A long crack in a clamped strip: a wrong attempt and its repair

Setup

A linear elastic strip of total height H runs along x. Its edges y = ±H/2 are bonded, while unstrained, to rigid grips, which are then moved apart by eH and held. Plane strain means ε_zz = 0. A crack with traction-free faces lies along y = 0. Crack and uncracked part are taken so long that uniform states separate the tip region from both ends.

The energy release rate G is the energy released per unit crack area, counting one face, in quasi-static growth. With Young's modulus E and Poisson's ratio ν (0 < ν < 1/2), Hooke's law reads

E ε_xx = σ_xx − ν(σ_yy + σ_zz), and cyclically. (1)

The attempt (wrong)

Line A. Far behind the tip, each half moves rigidly with its grip and stores no energy. Far ahead, the energy density has a uniform value W.

Line B. An advance da shifts the tip field unchanged and unloads a volume H da per unit thickness. The held grips do no work, so G = WH.

Line C. The strain is e, so σ_yy = Ee and W = Ee²/2.

Wrong answer: G_wrong = HEe²/2.

Pause and predict: what lateral strains accompany the uniaxial stress of line C?

The symptom

Equation (1) gives ε_xx = ε_zz = −νe. Two edge points a distance ℓ apart would approach each other by νeℓ, although both are bonded to a rigid grip. The thickness would shrink too, contradicting plane strain.

The faulty line

Line C is at fault: it uses the energy of a bar free to contract sideways. Lines A and B stand.

Pause and predict: must the lateral stresses that prevent contraction be tensile or compressive?

The mended derivation

They are tensile. Far ahead, ε_yy = e and ε_xx = ε_zz = 0, so (1) gives

σ_xx = σ_zz = νσ_yy/(1 − ν).

The y equation becomes Ee = σ_yy[1 − 2ν²/(1 − ν)]. Hence σ_yy = Me, with

M = E(1 − ν)/[(1 + ν)(1 − 2ν)].

Pause and predict: do the lateral stresses do work during loading?

They do none, because their strains stay zero. They act by raising σ_yy. Thus W = Me²/2, and line B gives

G = HE(1 − ν)e²/[2(1 + ν)(1 − 2ν)], (2)

independent of crack length. The attempt falls short by the fraction

(G − G_wrong)/G = 1 − E/M = 2ν²/(1 − ν).

The size of the error

Take a silicon strip with H = 10 mm, e = 0.008 % and its cube axes along x, y and z. Compiled values (Oses 2018) are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa. The uniform state has no shear, and the normal components obey (1) with

ν = C₁₂/(C₁₁ + C₁₂) = 0.279,
E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 130 GPa.

Equation (2) therefore applies, with M = C₁₁. It gives G = 5.30 J/m², against G_wrong = 4.16 J/m², which is 21.5 % too low.

Pause and predict: with an assumed model toughness G_c = 5 J/m², does the crack grow?

It does, since G > G_c, whereas the wrong answer predicts that it stays put. The model's critical strain is √(2G_c/(MH)) = 0.00777 %. The attempt gives 0.00877 %, too high by the factor √(M/E) = 1.13.

The attempt's curve runs 21.5 % below the mended one at every strain, so it reaches the assumed toughness G_c = 5 J/m² too late. Both curves give the energy release rate against e for the silicon strip with H = 10 mm. Between the two marked critical strains, where e = 0.008 % lies, the crack grows although the attempt predicts that it stays put.

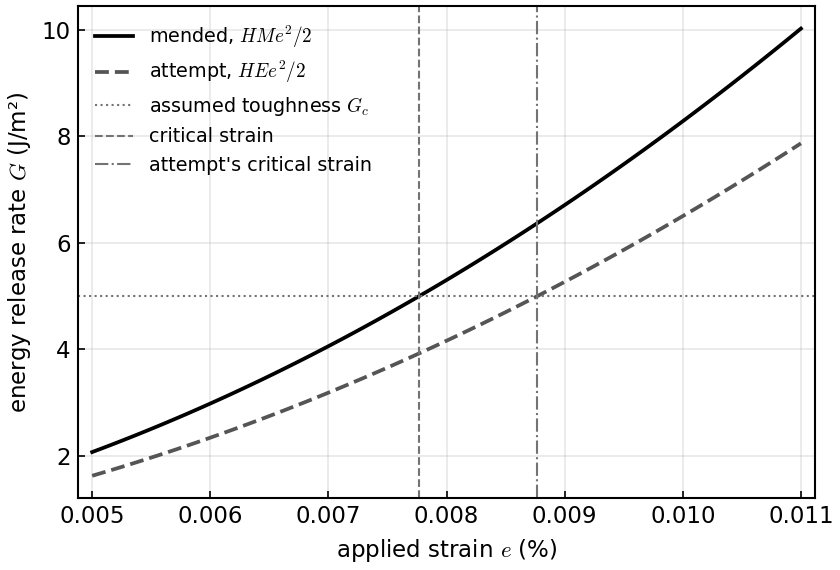

